# Appendix: The ideal-solution assumption in steady evaporation of a thick alloy

## The result and its premises

A binary substitutional alloy of a volatile solute A and a host B evaporates into vacuum at constant temperature. Let $x$ be the atomic fraction of A, $x_b$ its value deep in the solid, and $z$ the depth below the moving surface. The surface recedes at constant speed $u$. In steady state the ideal solution gives

$$\frac{x_0}{1-x_0}=\frac{x_b}{v\,(1-x_b)},\qquad x_b-x(z)=(x_b-x_0)\,e^{-uz/D},$$

where $x_0$ is the surface fraction, $v$ the relative volatility and $D$ the interdiffusion coefficient. The vapour leaves with the bulk composition.

The premises kept throughout are these:

- The solid is semi-infinite, and both species have the same constant atomic volume, so the atomic density $n$ is constant.
- Both species leave as single atoms, none return, and each flux is proportional to the activity of the species at the surface, with a rate constant independent of composition.
- The activities at the surface are those of a bulk solution with the composition $x_s=x(0)$.
- The two tracer diffusivities are equal and independent of composition, and Darken's relation holds without a vacancy-wind term.

The premise examined here is that the solution is ideal. It is replaced by the regular solution, whose excess free energy per atom is $Wx(1-x)$. With $w=W/k_BT$ the activity coefficients are

$$\ln\gamma_A=w(1-x)^2,\qquad \ln\gamma_B=wx^2 .$$

Positive $w$ means a positive excess free energy. The range $w<2$ is assumed, and the ideal solution is $w=0$.

## Where ideality enters

**Conservation does not use it.** In the frame of the surface, the solid moves towards $z=0$ at speed $u$. The flux of A towards the surface is the same at every depth in steady state:

$$n\left(ux+D\frac{dx}{dz}\right)=nux_b\quad\Longrightarrow\quad D\frac{dx}{dz}=u(x_b-x).$$

At $z=0$ this flux leaves as vapour. The vapour therefore carries the fraction $x_b$ of A for any $w$.

**The surface condition uses it.** The evaporation fluxes are $J_A=k_A\gamma_Ax_s$ and $J_B=k_B\gamma_B(1-x_s)$. Their ratio must equal $x_b/(1-x_b)$, so

$$v(x_s)\,\frac{x_s}{1-x_s}=\frac{x_b}{1-x_b},\qquad v(x)=\frac{k_A\gamma_A}{k_B\gamma_B}=\frac{k_A}{k_B}\,e^{w(1-2x)} .$$

The ideal solution makes $v$ a constant. In the regular solution it depends on the composition that evaporation itself has changed.

**The profile uses it a second time.** With equal tracer diffusivities $D^*$, Darken's relation reads

$$D(x)=D^*\left(1+\frac{d\ln\gamma_A}{d\ln x}\right)=D^*\left[1-2wx(1-x)\right].$$

The ideal solution makes $D$ a constant, and the exponential profile follows from that. A consistent correction must therefore change both $v$ and $D$.

A reference composition is needed for the comparison. Let $v_b=v(x_b)$ and $D_b=D(x_b)$ be the values in an alloy of bulk composition. The ideal and regular solutions are compared at equal $T$, $x_b$, $u$, $v_b$ and $D_b$; the rate constants $k_A$ and $k_B$ are chosen in each case to give these $u$ and $v_b$. The ideal result then has $v=v_b$ and $D=D_b$.

## Correction to the surface composition

From the expression for $v(x)$, $v(x_s)=v_b\exp[2w(x_b-x_s)]$. The surface condition becomes

$$\ln\frac{x_s}{1-x_s}=\ln\frac{x_0}{1-x_0}-2w(x_b-x_s).$$

Moved to one side, the terms in $x_s$ have the slope $1/[x_s(1-x_s)]-2w\ge 4-2w$. This is positive for $w<2$, so there is one solution.

Write $y_0=x_b-x_0$ for the ideal surface depletion. A small change $\delta x$ changes the logarithm on the left by $\delta x/[x_0(1-x_0)]$. To first order in $w$,

$$\boxed{\frac{x_s-x_0}{x_0}=-2w(1-x_0)\,y_0}$$

For $v_b>1$ and $w>0$ the surface holds less solute than the ideal formula gives. Depletion raises $\gamma_A$ and lowers $\gamma_B$, so it makes the solute still more volatile relative to the host.

## Correction to the depleted layer

Let $y=x_b-x$ be the local depletion and $y_s=x_b-x_s$ its surface value. Substitution of $x=x_b-y$ in Darken's relation gives

$$\frac{D}{D_b}=1+g\,y\,(1-2x_b+y),\qquad g=\frac{2w}{1-2wx_b(1-x_b)} .$$

With $\zeta=uz/D_b$, the conservation equation is $(D/D_b)\,dy/d\zeta=-y$. Separation and integration from the surface yield

$$\zeta=\ln\frac{y_s}{y}+g\left[(1-2x_b)(y_s-y)+\frac{y_s^2-y^2}{2}\right].$$

This implicit profile holds for every $w<2$ under the stated premises. To first order $g=2w$, and the boxed surface correction gives $y_s=y_0[1+2wx_0(1-x_0)]$. Solving for $y$ and using

$$x_0(1-x_0)=x_b(1-x_b)-(1-2x_b)y_0-y_0^2$$

gives the first-order profile

$$\boxed{y=y_0e^{-\zeta}\left\{1+2w\left[x_b(1-x_b)-\frac{y_0^2}{2}-(1-2x_b)y_0e^{-\zeta}-\frac{y_0^2}{2}e^{-2\zeta}\right]\right\}}$$

Three measures of the layer follow.

**Decay length at the surface.** The local decay length $-y/(dy/dz)$ equals $D/u$. At the surface its relative change is

$$2w\,y_0(1-x_b-x_0).$$

Deep in the solid, $y\to0$ and $D\to D_b$. The asymptotic decay length thus remains $D_b/u$.

**Amplitude of the deep tail.** For large $\zeta$ the profile is $y=A\,e^{-\zeta}$. The ideal amplitude is $y_0$, and its relative change is

$$2w\left[x_b(1-x_b)-\frac{y_0^2}{2}\right].$$

**Missing solute.** Let $S=\int_0^\infty(x_b-x)\,dz$, the thickness that the missing solute atoms would fill at the common atomic volume. The ideal value is $S_0=y_0D_b/u$. Integration of the first-order profile gives the relative change

$$2w\left[x_b(1-x_b)-\frac{(1-2x_b)y_0}{2}-\frac{2y_0^2}{3}\right].$$

For $v_b>1$, $x_b<1/2$ and $w>0$, all three changes are positive. Diffusion is then faster in the depleted layer than in the bulk, so a smaller gradient supplies the same flux and the layer stretches.

## The limit of a very volatile solute

As $v_b\to\infty$ at fixed $x_b$, the surface fraction $x_0$ tends to zero and $y_0$ tends to $x_b$. The first-order relative changes become

- surface fraction: $-2wx_b$;
- surface decay length: $2wx_b(1-x_b)$;
- tail amplitude: $2wx_b(1-3x_b/2)$;
- missing solute: $wx_b(1-4x_b/3)$.

Each vanishes in proportion to $x_b$ as the bulk becomes dilute. The ideal form is recovered there even when $w$ is not zero, because $v$ and $D$ then vary little between bulk and surface. 

## Size in a hot sputter target

The setting is a solute-depleted skin on a hot Cu–Mn sputter target that recedes by evaporation, with no ion bombardment. It is represented by a model alloy in which A takes the role of Mn and B that of Cu. The temperature is 1200 K and the bulk solute fraction is 0.1. The model has an assumed relative volatility $v_b=$ 1000, an assumed interaction energy $W=$ 60 meV per atom, an assumed recession speed of 0.2 nm/s and an assumed interdiffusion coefficient $D_b=$ 4 × 10⁻¹⁴ m²/s. The results below belong to this model.

The reduced interaction is $w=$ 0.580, which lies below the limit of 2. The ideal formula gives a surface fraction $x_0=$ 1.11 × 10⁻⁴ and a decay length of 0.200 mm. The missing solute corresponds to a thickness $S_0=$ 0.0200 mm.

The table compares the first-order changes with those of the full regular solution. The latter come from the root of the surface condition and from the implicit profile.

| Quantity | Ideal value | First-order change (%) | Full change (%) |
|---|---:|---:|---:|
| Surface fraction $x_s$ | 1.11 × 10⁻⁴ | −11.6 | −10.9 |
| Decay length at the surface | 0.200 mm | 10.4 | 11.6 |
| Tail amplitude $A$ | 0.0999 | 9.87 | 11.6 |
| Missing solute $S$ | 0.0200 mm | 5.04 | 5.62 |

In all four rows the first-order change differs from the full change by less than one fifth of the latter. The full regular solution has a surface fraction of 9.89 × 10⁻⁵ and a missing-solute thickness of 0.0211 mm.

The first-order changes are compared with the full ones in the figure, for the surface fraction and the surface decay length as functions of $W$, with $T=$ 1200 K, $x_b=$ 0.1 and $v_b=$ 1000 held fixed. As $W$ grows from zero, the first-order formula increasingly overstates the loss in surface fraction and understates the gain in decay length. The vertical line marks the interaction energy assumed for the model target.

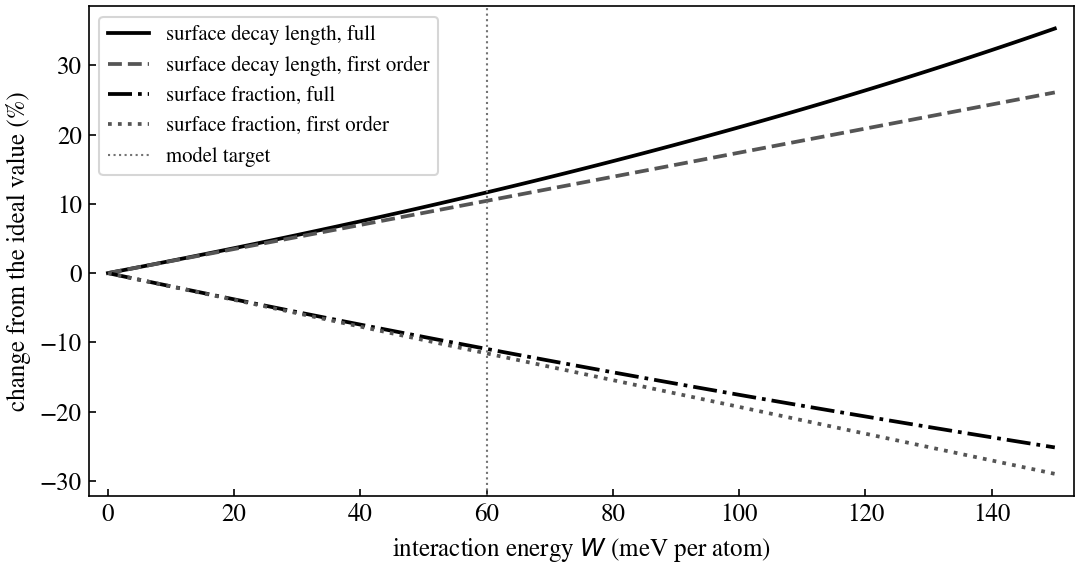

If $v$ were corrected but $D$ left constant, the missing solute would change by the relative amount $2wx_0(1-x_0)=$ 0.0129 %. This is less than a hundredth of the consistent first-order change. The surface is already so poor in solute that a further relative loss there hardly alters the depletion $x_b-x_s$. The variation of $D$ therefore supplies nearly all of the correction to the layer, while the surface fraction itself depends on $v$ and not on $D$.

The surface correction also sets a bound on the interaction energy. For its first-order magnitude to stay below a chosen relative tolerance $\epsilon$,

$$|W|<\frac{\epsilon\,k_BT}{2(1-x_0)\,y_0}.$$

With $\epsilon=$ 5 % the bound is 25.9 meV per atom. The assumed interaction energy exceeds it, so at this tolerance the model target needs the corrected surface composition. The steady vapour composition needs no correction: it equals $x_b$ by conservation.